\section*{Conventions}

A spinless particle of mass $m>0$ moves in two static real potentials. The vector potential $V(\mathbf r)$ is the time component of a four-vector and is subtracted from the energy. The scalar potential $S(\mathbf r)$ is added to the rest energy $mc^2$. Both are energies. The momentum operator is $\mathbf p=-i\hbar\nabla$, there is no magnetic vector potential, and stationary states carry the factor $e^{-iEt/\hbar}$. The Klein--Gordon equation then reads
\begin{equation}
(E-V)^2\psi=\left[c^2p^2+(mc^2+S)^2\right]\psi .
\label{kg}
\end{equation}

\section*{Problem 1: Reach the Schr\"odinger form}

Rewrite \eqref{kg} so that the kinetic operator is that of a non-relativistic particle of mass $m$ and everything that depends on position sits in one potential $U$.

\subsection*{Solution}

Expand both squares:
\begin{equation}
(E^2-2EV+V^2)\psi=\left(c^2p^2+m^2c^4+2mc^2S+S^2\right)\psi .
\end{equation}
Keep the constants $E^2$ and $m^2c^4$ on one side and collect the rest on the other:
\begin{equation}
\left(c^2p^2+2EV-V^2+2mc^2S+S^2\right)\psi=(E^2-m^2c^4)\psi .
\end{equation}
Division by the non-zero constant $2mc^2$ gives
\begin{equation}
\left[\frac{p^2}{2m}+U\right]\psi=\mathcal E\,\psi,\qquad
\mathcal E=\frac{E^2-m^2c^4}{2mc^2},
\label{schr}
\end{equation}
\begin{equation}
U=\frac{E}{mc^2}V-\frac{V^2}{2mc^2}+S+\frac{S^2}{2mc^2}.
\label{U}
\end{equation}
Nothing was dropped, and each step can be reversed, so \eqref{kg} and \eqref{schr} have the same solutions $\psi$ at the same $E$.

The potential $U$ contains $E$ when $V\neq0$. A bound-state calculation therefore has two steps: solve \eqref{schr} for $\mathcal E$ with $E$ held as a parameter, then require $\mathcal E=(E^2-m^2c^4)/2mc^2$ for that same $E$.

\section*{Problem 2: Read off the band edges}

Let $mc^2+S>0$. Find the energies that separate oscillating from decaying solutions in a region where $V$ and $S$ are uniform.

\subsection*{Solution}

Subtract \eqref{U} from $\mathcal E$ and undo the expansion:
\begin{equation}
\mathcal E-U=\frac{(E-V)^2-(mc^2+S)^2}{2mc^2}.
\label{diff}
\end{equation}
The numerator is a difference of squares, so
\begin{equation}
\mathcal E-U=\frac{(E-E_+)(E-E_-)}{2mc^2},\qquad
E_\pm=V\pm(mc^2+S).
\label{edges}
\end{equation}
In a uniform region a plane wave of wave vector $\mathbf k$ satisfies $c^2\hbar^2k^2=(E-E_+)(E-E_-)$. Real $\mathbf k\neq0$ requires a positive right-hand side, which means $E>E_+$ or $E<E_-$. Between the two edges the solutions in one dimension are real exponentials.

The edges have a direct reading in a band diagram. The gap is $E_+-E_-=2(mc^2+S)$, so $S$ changes the gap. The midpoint is $(E_++E_-)/2=V$, so $V$ moves both edges together.

Equation \eqref{diff} also settles the choice of energy zero. Adding one constant to both $E$ and $V$ leaves $\mathcal E-U$ unchanged, although $\mathcal E$ and $U$ change separately.

\section*{Problem 3: Take the non-relativistic limit}

Show that $U$ tends to $V+S$ for energies near $+mc^2$. Find the corresponding potential near $-mc^2$.

\subsection*{Solution}

Put $E=mc^2+\varepsilon$ in \eqref{schr} and \eqref{U}:
\begin{equation}
U=V+S+\frac{\varepsilon V}{mc^2}+\frac{S^2-V^2}{2mc^2},\qquad
\mathcal E=\varepsilon+\frac{\varepsilon^2}{2mc^2}.
\label{nr}
\end{equation}
Suppose that $|\varepsilon|$, $|V|$ and $|S|$ are all at most $\eta\,mc^2$ in the region considered. Bounding the correction terms one by one gives
\begin{equation}
|U-(V+S)|\le\tfrac32\eta^2mc^2,\qquad
|\mathcal E-\varepsilon|\le\tfrac12\eta^2mc^2 .
\end{equation}
To first order in $\eta$ the wave equation is therefore
\begin{equation}
\left[\frac{p^2}{2m}+V+S\right]\psi=\varepsilon\psi .
\end{equation}

For the lower branch put $E=-mc^2-\bar\varepsilon$. The term linear in $V$ changes sign:
\begin{equation}
U=S-V-\frac{\bar\varepsilon V}{mc^2}+\frac{S^2-V^2}{2mc^2},\qquad
\mathcal E=\bar\varepsilon+\frac{\bar\varepsilon^2}{2mc^2}.
\end{equation}
With $|\bar\varepsilon|\le\eta\,mc^2$ the same bounds apply, and the potential tends to $S-V$. These limits agree with \eqref{edges}: the upper edge moves up by $V+S$, and the lower edge moves down by $S-V$.

\section*{Problem 4: Set the two potentials equal}

Let $S=V$, with $mc^2+V>0$. Simplify $U$ and state which band edge depends on position.

\subsection*{Solution}

The quadratic terms in \eqref{U} cancel, which leaves
\begin{equation}
U=\frac{E+mc^2}{mc^2}\,V .
\label{equal}
\end{equation}
The edges \eqref{edges} become
\begin{equation}
E_+=mc^2+V+S,\qquad E_-=-mc^2 .
\end{equation}
The lower edge is flat and the upper edge carries the whole variation of the gap. At $E=mc^2$, equation \eqref{equal} gives $U=V+S$, which is the shift of the upper edge.

For $E>-mc^2$ the equation can be put in another useful form. Multiply \eqref{schr} by $2mc^2/(E+mc^2)$ and use $E^2-m^2c^4=(E-mc^2)(E+mc^2)$:
\begin{equation}
\left[\frac{p^2}{2M}+V+S\right]\psi=(E-mc^2)\psi,\qquad
M=\frac{E+mc^2}{2c^2}.
\label{mass}
\end{equation}
The potential is now the actual shift of the upper edge, and the energy dependence has moved into the mass $M$. At $E=mc^2$ this mass equals $m$, and it grows linearly with $E$.

\section*{Problem 5: Connect a graded gap to the Klein--Gordon equation}

A two-band model of a graded-gap HgCdTe layer has growth axis $z$ and zero in-plane momentum. Its conduction and valence envelopes $f$ and $g$ obey
\begin{equation}
(E-E_c)f=v\,p\,g,\qquad (E-E_v)g=v\,p\,f,\qquad p=-i\hbar\frac{d}{dz},
\label{pair}
\end{equation}
with a constant interband velocity $v$. Write the edges as
\begin{equation}
E_c=V+\Delta_0+S,\qquad E_v=V-\Delta_0-S ,
\end{equation}
where $\Delta_0>0$ is the half-gap at a reference plane. The half-gap $\Delta_0+S(z)$ is the position-dependent mass term. Find a condition under which $f$ obeys the Klein--Gordon equation with no extra term.

\subsection*{Solution}

Where $E\neq E_v(z)$, the second equation gives $g=v\,pf/(E-E_v)$. Insert this in the first equation and multiply by $E-E_v$:
\begin{equation}
(E-E_c)(E-E_v)f=v^2(E-E_v)\,p\left[\frac{1}{E-E_v}\,pf\right].
\end{equation}
The left-hand factor is $(E-V)^2-(\Delta_0+S)^2$. On the right, the product rule yields two terms, because the derivative of $1/(E-E_v)$ is $E_v'/(E-E_v)^2$:
\begin{equation}
\left[(E-V)^2-(\Delta_0+S)^2\right]f=v^2p^2f-\frac{\hbar^2v^2E_v'}{E-E_v}\,f' .
\label{extra}
\end{equation}
Without the last term this is \eqref{kg} with the replacements
\begin{equation}
c\to v,\qquad mc^2\to\Delta_0,\qquad m=\frac{\Delta_0}{v^2}.
\label{map}
\end{equation}
The last term comes from the two-component structure. It is non-zero wherever both $E_v'$ and $f'$ are non-zero, and it vanishes identically when the valence edge is flat.

Choose the energy zero so that the flat valence edge lies at $-\Delta_0$. Then $V-S=0$, which is the case $S=V$ of Problem 4. For $E\neq-\Delta_0$, the conduction envelope of this two-band model obeys the Klein--Gordon equation with equal vector and scalar potentials. The previous derivations used $c$ as a positive constant, so their results carry over under \eqref{map}.

\section*{Problem 6: Levels of a graded-gap layer}

In the model layer the valence edge is flat and the gap is smallest at $z=0$. The conduction edge rises parabolically by $W$ at distance $d$ from the centre:
\begin{equation}
E_c(z)=\Delta_0+W\frac{z^2}{d^2},\qquad S=V=\frac{W}{2}\frac{z^2}{d^2}.
\end{equation}
The parabola is continued to all $z$. The assumed parameters are a half-gap $\Delta_0$ of 50 meV, a rise $W$ of 200 meV, a distance $d$ of 50 nm and a velocity $v$ of 10⁶ m/s. Find the three lowest conduction levels, measured from the conduction edge at $z=0$.

\subsection*{Solution}

Let $E=\Delta_0+\varepsilon$ with $E>-\Delta_0$, and define $x=\varepsilon/2\Delta_0$. Equations \eqref{equal} and \eqref{schr} give
\begin{equation}
U=(1+x)\,W\frac{z^2}{d^2},\qquad \mathcal E=(1+x)\,\varepsilon .
\end{equation}
This is a harmonic oscillator of mass $m=\Delta_0/v^2$, which is 0.00879 electron masses for the assumed parameters. Its angular frequency follows from $m\omega^2/2=(1+x)W/d^2$:
\begin{equation}
\omega=\frac{v}{d}\sqrt{\frac{2(1+x)W}{\Delta_0}} .
\end{equation}
Setting $\mathcal E=(n+\tfrac12)\hbar\omega$ and dividing by $\sqrt{1+x}$ gives the level condition
\begin{equation}
\varepsilon_n\sqrt{1+\frac{\varepsilon_n}{2\Delta_0}}=\varepsilon_n^{(0)},\qquad
\varepsilon_n^{(0)}=(2n+1)\frac{\hbar v}{d}\sqrt{\frac{W}{2\Delta_0}},
\label{levels}
\end{equation}
with $n=0,1,2,\dots$ The left side rises continuously from zero without bound as $\varepsilon_n$ grows from zero, so each $n$ has one positive root.

The quantity $\varepsilon_n^{(0)}$ is the level obtained when the mass is held at $m$. The square root in \eqref{levels} exceeds one, so $\varepsilon_n<\varepsilon_n^{(0)}$. In the language of \eqref{mass}, the mass at level $n$ is $M_n=m(1+\varepsilon_n/2\Delta_0)$, and this heavier mass lowers the level.

Each level $\varepsilon_n$ draws closer to its constant-mass value $\varepsilon_n^{(0)}$ as the half-gap $\Delta_0$ grows. The figure plots both against $\Delta_0$ for the three lowest levels, with $W$ = 200 meV, $d$ = 50 nm and $v$ = 10⁶ m/s held fixed. At any given half-gap the separation is largest for the third level.

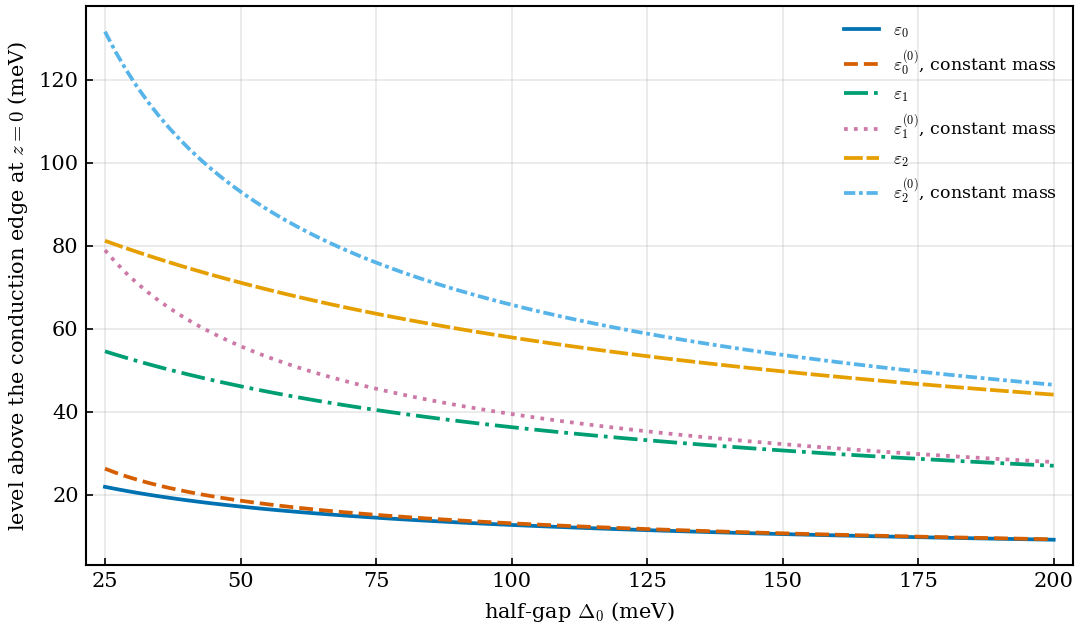

The classical turning points satisfy $U=\mathcal E$. The common factor $1+x$ cancels, which leaves $|z_n|=d\sqrt{\varepsilon_n/W}$. Solving \eqref{levels} for the assumed parameters gives:

\begin{center}
\begin{tabular}{ccccc}
level & $\varepsilon_n$ (meV) & $\varepsilon_n^{(0)}$ (meV) & $M_n/m$ & $|z_n|$ (nm)\\
\hline
lowest & 17.2 & 18.6 & 1.17 & 14.7\\
second & 46.2 & 55.9 & 1.46 & 24.0\\
third & 71.2 & 93.1 & 1.71 & 29.8
\end{tabular}
\end{center}

All three turning points lie inside $|z|<d$. The constant-mass levels are equally spaced by 37.2 meV. The levels of \eqref{levels} are closer together: the first spacing is 29.0 meV and the second is 25.0 meV.

\subsection*{Check without eliminating a component}

The pair \eqref{pair} can also be solved directly. Put $g=ih$ and $z=\lambda\zeta$ with $\lambda^2=\hbar vd/\sqrt{2\Delta_0W}$. Measure energy from the valence edge in units of $2\Delta_0$, and let $q=\varepsilon_0^{(0)}/2\Delta_0$. The pair becomes
\begin{equation}
(1+q\zeta^2)f+\sqrt q\,\frac{dh}{d\zeta}=(1+x)f,\qquad
-\sqrt q\,\frac{df}{d\zeta}=(1+x)h .
\end{equation}
Expanding $f$ and $h$ in a finite set of harmonic-oscillator functions of $\zeta$ turns this into a real symmetric matrix problem. Its three lowest conduction eigenvalues correspond to $\varepsilon=2\Delta_0x$ of 17.2, 46.2 and 71.2 meV, in agreement with the table. For this model layer, the equivalent Schr\"odinger equation with $U=(E+\Delta_0)V/\Delta_0$ thus reproduces the levels of the full two-band problem.